Equation of state of the two-dimensional logarithmic gas

A neutral gas of N point charges ±q that move in a plane and interact through a logarithmic pair energy obeys

PA = NkT(1 − Γ/4), with Γ = q²/(kT),

provided that Γ < 2. Here P is the two-dimensional pressure, A the area, T the temperature and k Boltzmann's constant. For Γ ≥ 2, opposite point charges collapse into pairs and the partition function is infinite. Parallel screw dislocations have a pair energy of the same form, with q² fixed by the elastic constants, the Burgers vector and the length of the lines.

1. Premises and conventions

Premise 1, the container. N ≥ 2 point particles move in a square box of side L and area A = L². The walls are hard: they keep the particles inside and exert no force at a distance. In particular, they induce no image charges.

Premise 2, the interaction. Particle i carries a charge qᵢ = sᵢq, where the sign sᵢ is +1 or −1. Two particles a distance rᵢⱼ apart have the energy

uᵢⱼ = −qᵢqⱼ ln(rᵢⱼ/ℓ).   (1)

The total potential energy is U = Σ(i<j) uᵢⱼ. The symbols Σ(i<j) and ∏(i<j) denote a sum and a product over all pairs, each pair counted once. The charge is normalised so that q² is an energy, with no permittivity or factor 2π in (1). The fixed length ℓ makes the argument of the logarithm dimensionless, and a different choice of ℓ shifts U by a constant. The force along the line joining two particles is −duᵢⱼ/drᵢⱼ = qᵢqⱼ/rᵢⱼ, so like signs repel and opposite signs attract.

Premise 3, the statistics. The particles are classical, have mass m and are in equilibrium with a heat bath at temperature T. The numbers N₊ and N₋ of positive and negative particles are fixed, so pairs are neither created nor annihilated. We write N = N₊ + N₋ for the total and M = N₊ − N₋ for the excess. The gas is called neutral when M = 0.

The coupling constant is Γ = q²/(kT). By (1), pulling an opposite pair apart until its distance has grown by the factor e costs the energy q². Thus Γ is that cost in units of the thermal energy.

The pressure is defined through the Helmholtz free energy F as

P = −∂F/∂A,   (2)

with T, N₊, N₋, ℓ and the shape of the box held fixed. It is an energy per area, or a force per length of wall, and PA is an energy.

2. The partition function

In the canonical ensemble F = −kT ln Z. The partition function Z is the integral of the Boltzmann factor over all positions and momenta, divided by 2πħ for each coordinate and by N₊!N₋! for the permutations of identical particles.

The kinetic energy is a sum of 2N terms p²/(2m), one for each momentum component p. Each of them gives a Gaussian integral over all p,

∫ exp(−p²/(2mkT)) dp/(2πħ) = 1/Λ, with Λ = ħ√(2π/(mkT)).

Therefore

Z = Q/(N₊! N₋! Λ^(2N)),   (3)

where the configuration integral Q is the integral of exp(−U/(kT)) over the positions. The thermal wavelength Λ and the factorials do not contain A, so the pressure is determined by Q.

The exponential of a logarithm is a power. For one pair, (1) gives exp(−uᵢⱼ/(kT)) = (rᵢⱼ/ℓ)^(Γsᵢsⱼ). The exponential of the sum U is the product of these factors:

Q = ∫ ∏(i<j) (rᵢⱼ/ℓ)^(Γsᵢsⱼ) d²r₁ … d²r_N.   (4)

Each position runs over the box. The area enters (4) through the limits of integration.

3. Rescaling by the size of the box

To move L out of the limits, write each position vector as rᵢ = Lξᵢ. The new vector ξᵢ runs over a square of side 1, whatever the value of L. Let ρᵢⱼ = |ξᵢ − ξⱼ| be the scaled distance, so that rᵢⱼ = Lρᵢⱼ.

The substitution changes (4) in two ways. Each area element becomes d²rᵢ = L² d²ξᵢ, and the N elements together supply L^(2N). Each pair factor splits into a constant and a function of the scaled positions:

(rᵢⱼ/ℓ)^(Γsᵢsⱼ) = (L/ℓ)^(Γsᵢsⱼ) ρᵢⱼ^(Γsᵢsⱼ).

When the constants are multiplied, their exponents add. With the abbreviation W = Σ(i<j) sᵢsⱼ we obtain

Q = L^(2N) (L/ℓ)^(ΓW) Q*,   (5)

Q* = ∫ ∏(i<j) ρᵢⱼ^(Γsᵢsⱼ) d²ξ₁ … d²ξ_N.   (6)

The scaled integral Q* is a pure number that depends on Γ, N₊ and N₋. Neither its integrand nor its limits contain L.

The sum W follows from counting pairs. There are N₊(N₊ − 1)/2 pairs of positive particles and N₋(N₋ − 1)/2 pairs of negative particles, and each contributes +1. There are N₊N₋ mixed pairs, and each contributes −1. Hence

W = N₊(N₊ − 1)/2 + N₋(N₋ − 1)/2 − N₊N₋ = (M² − N)/2.   (7)

For a neutral gas W = −N/2. The reason is that each particle has N/2 partners of the opposite sign but N/2 − 1 partners of its own sign, since it does not interact with itself. Attracting pairs therefore outnumber repelling pairs by N/2.

Inserting L = √A in (5) gives the whole dependence on the area as a single power:

Q = ℓ^(2N) (A/ℓ²)^(N + ΓW/2) Q*.   (8)

4. The equation of state

Suppose that Q* is finite, a condition that Section 5 settles. Take the logarithm of (3), insert (8) and use kTΓ = q². The free energy is

F = −(NkT + q²W/2) ln(A/ℓ²) + F₀.   (9)

The term F₀ collects Q*, Λ, ℓ^(2N) and the factorials. It depends on the temperature and the particle numbers but not on A, so its value is not needed for the pressure. Differentiating (9) according to (2), and inserting (7), gives

PA = NkT + q²W/2 = NkT + q²(M² − N)/4.   (10)

For the neutral gas, M = 0, this becomes

PA = N(kT − q²/4) = NkT(1 − Γ/4).   (11)

The factor 1/4 is the product of two halves. One comes from the pair count W = −N/2, and the other from ln L = ½ ln A.

No expansion in density or coupling has been made, and N has not been taken to be large. Equation (11) therefore holds for a single pair as well as for a large system. The reference length ℓ and the mass m have dropped out. At fixed temperature the pressure is proportional to the density N/A, as in an ideal gas, but it is lower by the factor 1 − Γ/4.

Equation (9) also shows where the missing pressure goes. For the neutral gas the entropy is

−∂F/∂T = Nk ln(A/ℓ²) + terms independent of A.

The internal energy is

F − T ∂F/∂T = (Nq²/4) ln(A/ℓ²) + terms independent of A.

In a reversible isothermal expansion from A₁ to A₂, the gas thus absorbs the heat NkT ln(A₂/A₁), the same as an ideal gas. The fraction Γ/4 of this heat is stored as potential energy of the charges. The remaining fraction 1 − Γ/4 is delivered as work on the walls.

5. The range of validity

The integrand of (6) is unbounded where two opposite charges meet, because their factor is ρ^(−Γ). Whether Q* exists has to be decided from these points.

Divergence for Γ ≥ 2. Let particles 1 and 2 have opposite signs. The integrand is nowhere negative, so restricting the region of integration gives a lower bound on Q*. Confine particle 1 to a small disc, and let particle 2 lie within a small distance ρ₀ of particle 1. Confine every other particle to a small disc of its own, well separated from this pair and from the other discs.

In this region all factors except that of the pair 1, 2 stay above a positive constant. Use polar coordinates for the separation of the pair, with area element 2πρ dρ, and start the integral at a small distance ε. The lower bound is then a positive constant times

∫ ρ^(1−Γ) dρ from ε to ρ₀ = (ρ₀^(2−Γ) − ε^(2−Γ))/(2 − Γ).   (12)

At Γ = 2 the right side is replaced by ln(ρ₀/ε). For Γ ≥ 2 the integral grows without bound as ε → 0. The statistical weight of arbitrarily tight pairs is then infinite, which is what we mean by pair collapse. The free energy of point charges does not exist, and the step from (8) to (9) cannot be taken.

Convergence for Γ < 2. Equation (12) stays finite for Γ < 2, but a proof of convergence must also cover configurations in which many particles meet at once. For the neutral gas, put n = N/2. Represent the scaled positions by complex numbers, z₁, …, zₙ for the positive charges and ζ₁, …, ζₙ for the negative ones. Cauchy's determinant identity, valid when no zᵢ equals a ζⱼ, states that

det[1/(zᵢ − ζⱼ)] = ∏(i<j) (zⱼ − zᵢ)(ζᵢ − ζⱼ) / ∏(all i, j) (zᵢ − ζⱼ).   (13)

The determinant is that of the n × n matrix with the entries shown. In modulus, the numerator on the right is the product of all distances between like charges, and the denominator is the product of all distances between opposite charges. The integrand of (6) is therefore the modulus of this determinant raised to the power Γ.

The determinant is a sum of n! terms, one for each way of matching every positive charge with a negative partner. The modulus of each term is a product of n inverse distances, one for each matched pair. The modulus of the sum is at most n! times the largest of these products. The Γ-th power of the largest product is in turn at most the sum of the Γ-th powers of all of them.

Within one product each particle occurs once, so its integral separates into n identical pair integrals. There are n! products, and we find

Q* ≤ (n!)^(Γ+1) Jⁿ, with J = ∫ |z − ζ|^(−Γ) d²z d²ζ.   (14)

Two points of the unit square are at most √2 apart. For fixed z we may therefore enlarge the region of ζ to a disc of radius √2 around z. For Γ < 2, equation (12) then gives

J ≤ 2π(√2)^(2−Γ)/(2 − Γ).   (15)

This is finite, and so is Q*. No cluster of any size makes the integral diverge before the pair does.

The neutral law (11) thus holds under Premises 1 to 3 for every even N and every area, provided that Γ < 2, that is, kT > q²/2. In this range PA/(NkT) lies between 1/2 and 1. The zero of (11) at Γ = 4 and its negative values beyond that point are outside the range.

Charges of one sign. If all particles have the same sign, every exponent in (6) is positive. Each factor is then at most (√2)^Γ, and Q* is finite for every Γ. Setting M² = N² in (10) gives

PA = NkT + q²N(N − 1)/4,   (16)

which holds at every temperature.

6. The same result from the virial theorem

For classical particles in a two-dimensional box, the virial theorem reads

PA = NkT + ½⟨Σ rᵢ·fᵢ⟩.   (17)

Here fᵢ is the force on particle i from the other particles, the sum runs over all particles, and the angle brackets denote the thermal average. The theorem rests on an integration by parts over the positions. It has the form (17) on the condition that the points where particles coincide contribute no boundary term.

The two forces within a pair are equal and opposite. The pair therefore contributes its distance times its force to the sum, and by Premise 2 this is

rᵢⱼ × qᵢqⱼ/rᵢⱼ = q²sᵢsⱼ.

The distance cancels. The sum in (17) equals q²W in every configuration, so its average is q²W as well. Equation (17) becomes PA = NkT + q²W/2, in agreement with (10). The pressure can be found without knowing how the particles are arranged because the virial does not depend on their arrangement.

7. A hard core and the collapsed pair

To treat Γ ≥ 2 we change Premise 2: no two particles may come closer than a core diameter a, which is small enough for the particles to fit into the box. The integrand of (4) is now bounded, so Q is finite for every Γ.

The rescaling of Section 3 still applies, but the excluded distances become ρᵢⱼ < ε, with ε = a/L. The integral Q* now depends on the area through ε. At fixed a we have ln ε = ln a − ½ ln A, so that A ∂/∂A acts on Q* as −½ ∂/∂(ln ε). Equation (10) acquires one more term:

PA = NkT + q²W/2 − (kT/2) ∂(ln Q*)/∂(ln ε).   (18)

Enlarging ε removes configurations and cannot increase Q*. The core term is therefore positive or zero.

For one opposite pair, N = 2 and W = −1, the term can be worked out. Let g(ρ) be the probability density of the distance between two points placed independently and uniformly in the unit square. Then

Q* = ∫ g(ρ) ρ^(−Γ) dρ from ε to √2.   (19)

Take a separation vector of length ρ ≤ 1 at an angle θ to one side of the square. Both points lie inside if the first lies in a rectangle of area (1 − ρ|cos θ|)(1 − ρ|sin θ|). Multiply this area by ρ and integrate over θ. Over a full turn, |cos θ| and |sin θ| each integrate to 4, and their product integrates to 2. Hence

g(ρ) = 2πρ − 8ρ² + 2ρ³ for ρ ≤ 1.   (20)

The derivative of (19) with respect to its lower limit is −g(ε)ε^(−Γ). Inserting this in (18) and dividing by NkT = 2kT gives

PA/(2kT) = 1 − Γ/4 + g(ε)ε^(1−Γ)/(4Q*).   (21)

Now let the core shrink. By (20), g(ε)/ε tends to 2π, so the numerator of the last term behaves as 2πε^(2−Γ). There are three cases.

For Γ < 2 the numerator tends to zero while Q* tends to a finite positive value. The core term vanishes and (11) is recovered.

For Γ = 2 the numerator tends to 2π while Q* diverges logarithmically. The core term again vanishes, and the right side of (21) tends to 1/2.

For Γ > 2 both diverge. L'Hôpital's rule applied to (19) shows that Q*/ε^(2−Γ) tends to 2π/(Γ − 2). The core term tends to (Γ − 2)/4, and the right side of (21) tends to 1 − Γ/4 + (Γ − 2)/4 = 1/2.

For one pair in the limit ε → 0 we therefore have

PA/(2kT) = 1 − Γ/4 for Γ < 2, and PA/(2kT) = 1/2 for Γ ≥ 2.   (22)

The two branches join at Γ = 2. On the second branch PA = kT, so the collapsed pair presses on the walls like a single ideal particle.

How closely does a pair with a finite core follow these two branches? The plot shows PA/(2kT) from (21) against Γ, with Q* integrated numerically for ε = 0.1, 0.01 and 1 × 10⁻⁴, together with the limit (22) and the line 1 − Γ/4. The core rounds off the corner at Γ = 2, where the limit is approached most slowly, and at stronger coupling it keeps the pressure near the collapsed value while the line continues to fall.

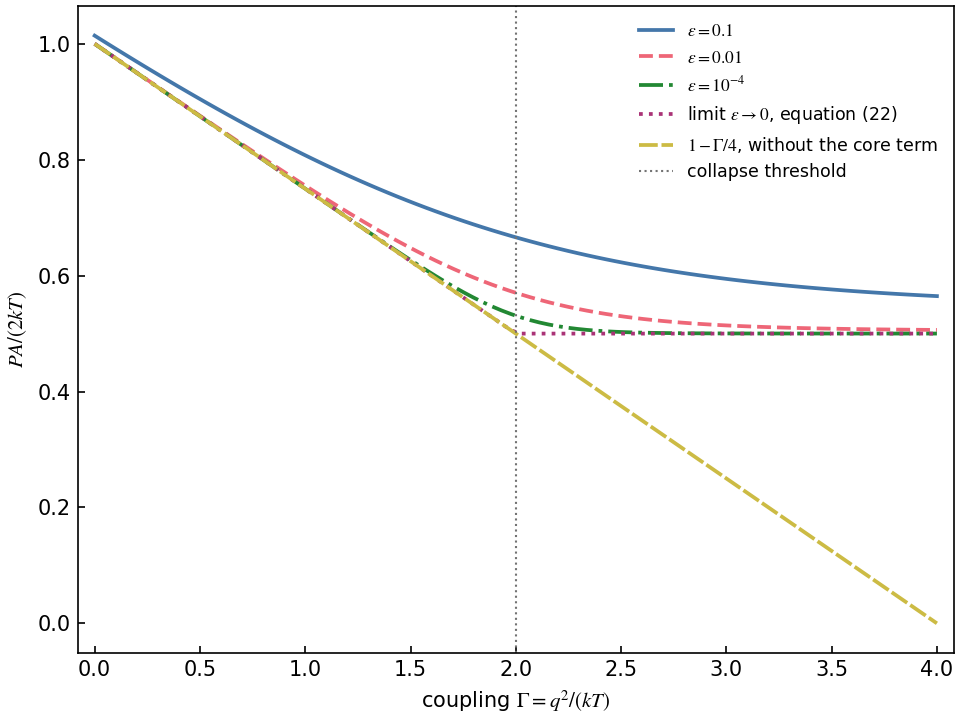

For a finite core with ε < 1 and for Γ > 4, insert (20) in (19) and integrate term by term from ε to 1. The result is

Q* = ε^(2−Γ) D + δ, with D = 2π/(Γ − 2) − 8ε/(Γ − 3) + 2ε²/(Γ − 4).   (23)

The remainder δ contains the three terms from the upper limit 1 and the part of (19) with ρ > 1. That part lies between 0 and 1, because g is a probability density and ρ^(−Γ) ≤ 1 there. Consequently

|δ| ≤ 1 + 2π/(Γ − 2) + 8/(Γ − 3) + 2/(Γ − 4).   (24)

8. Screw dislocations as logarithmic charges

A screw dislocation is a line around which the displacement w, directed along the line, changes by the Burgers vector in one circuit. Our model consists of straight, rigid, parallel screw dislocations along the [110] direction of a linearly elastic cubic crystal. Their Burgers vectors are sᵢb, where the length b is an assumed parameter.

Each line has length H, and the energy is taken as H times the energy per length of infinitely long lines. The lines move freely in both directions of the cross-section and obey Premise 3. The walls of the box stop the lines but do not interrupt the elastic medium, so there are no image forces. The medium extends to a fixed radius R, and we work in the limit R ≫ L.

Choose x along [−1 1 0], y along [001] and z along [110]. The plane normal to z is a mirror plane of the crystal. The energy therefore has no term that couples w(x, y) to displacements within that plane, and those displacements can be set to zero.

Referred to the cube axes, the displacement has the components (w/√2, w/√2, 0). Differentiation gives the normal strains e and the engineering shear strains γ:

e₁₁ = −½ ∂w/∂x, e₂₂ = ½ ∂w/∂x, γ₁₃ = γ₂₃ = (∂w/∂y)/√2, e₃₃ = γ₁₂ = 0.

With these strains, the elastic energy density of a cubic crystal with constants C₁₁, C₁₂ and C₄₄ is

½C₁₁(e₁₁² + e₂₂²) + C₁₂e₁₁e₂₂ + ½C₄₄(γ₁₃² + γ₂₃²) = ½C′(∂w/∂x)² + ½C₄₄(∂w/∂y)²,

where C′ = (C₁₁ − C₁₂)/2.

The two directions have different stiffnesses. To remove the difference, substitute x = λx′ and y = y′/λ, with λ = (C′/C₄₄)^(1/4). This stretch preserves areas and turns the energy density into

½μ|∇w|², with μ = √(C′C₄₄).   (25)

From here on, gradients, distances, the square box and the circular core all refer to the stretched coordinates. Since the area is unchanged, so is the pressure defined by (2).

Minimising (25) gives Laplace's equation for w. The solution for line i is w = sᵢbθᵢ/(2π), where θᵢ is the polar angle around that line, and the solutions for several lines add. The energy of each line by itself does not depend on its position or on A, so it belongs to F₀. The cross term of (25) for lines 1 and 2 is

u₁₂ = μH s₁s₂ (b/(2π))² ∫ ∇θ₁·∇θ₂ dx′ dy′.

Let d₁ and d₂ be the distances of the point of integration from the two lines. Each ∇θᵢ is ∇ln dᵢ turned through a right angle, so the integrand equals ∇ln d₁·∇ln d₂.

Integrate over circles centred on line 1. On such a circle ∇ln d₁ is radial and has magnitude 1/d₁. By Gauss's theorem, the flux of ∇ln d₂ through the circle is 2π if the circle encloses line 2 and zero if it does not. What remains is the integral of 2π/d₁ from r₁₂ to R, which is 2π ln(R/r₁₂). Thus

u₁₂ = −s₁s₂ (μb²H/(2π)) ln(r₁₂/R).   (26)

This is the pair energy (1) with ℓ = R and

q² = μb²H/(2π), so that Γ = μb²H/(2πkT).   (27)

The coupling grows in proportion to the length of the lines. The condition Γ < 2 for the neutral law becomes

H < H₀, with H₀ = 4πkT/(μb²).   (28)

The box has the volume AH. The work per volume swept by its walls is therefore P/H, a pressure in the three-dimensional sense.

9. Numerical illustration: screw dislocations in a copper line

Apply the model of Section 8 to a region of a copper interconnect with L = 50 nm and H = 20 nm at T = 300 K. The compiled room-temperature elastic constants of Cu, as listed by Blaschke, are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. We take an assumed Burgers vector b = 0.25 nm and an assumed core diameter a = 0.5 nm. The couplings and pressures below rest on these assumptions and are results of the model.

The elastic constants give C′ = 23.55 GPa, μ = 42.2 GPa and λ = 0.747. The box, square in the stretched coordinates, measures 37.3 nm by 66.9 nm in the crystal. From (27), q² = 52.4 eV. With kT = 25.9 meV, the coupling is

Γ = 2030.

This is above the collapse threshold of 2. By (28), the neutral law (11) would require lines shorter than H₀ = 0.0197 nm, which is less than a tenth of b. Even a line of length H = b has Γ = 25.4. At this temperature, a neutral set of such dislocations is outside the range of (11) for every line length of at least one Burgers vector.

For one opposite pair in the box, the first two terms of (21) add up to 1 − Γ/4 = −506, and the core term has to be kept. Here ε = 0.010. In (23), the common logarithm of ε^(2−Γ)D is 4049, whereas (24) gives |δ| < 2. Dropping δ therefore changes none of the figures quoted, and (21) becomes

PA/(2kT) = 1 − Γ/4 + g(ε)/(4εD) = 0.503.

This lies within one percent of the value 1/2 that (22) gives for a collapsed pair. The pressure on the walls is positive, P/H = 83.4 Pa.

If the same box instead holds N = 10 lines of one sign, treated as points, there is no collapse and the scaling law applies in the form (16). With (27) it reads

P/H = NkT/(AH) + μb²N(N − 1)/(8πA).

The first term is thermal and amounts to 828 Pa. The second is elastic, does not depend on the length of the lines, and is larger by the factor Γ(N − 1)/4 = 4560. Together they give a pressure of P/H = 3.78 MPa on the walls that confine the dislocations.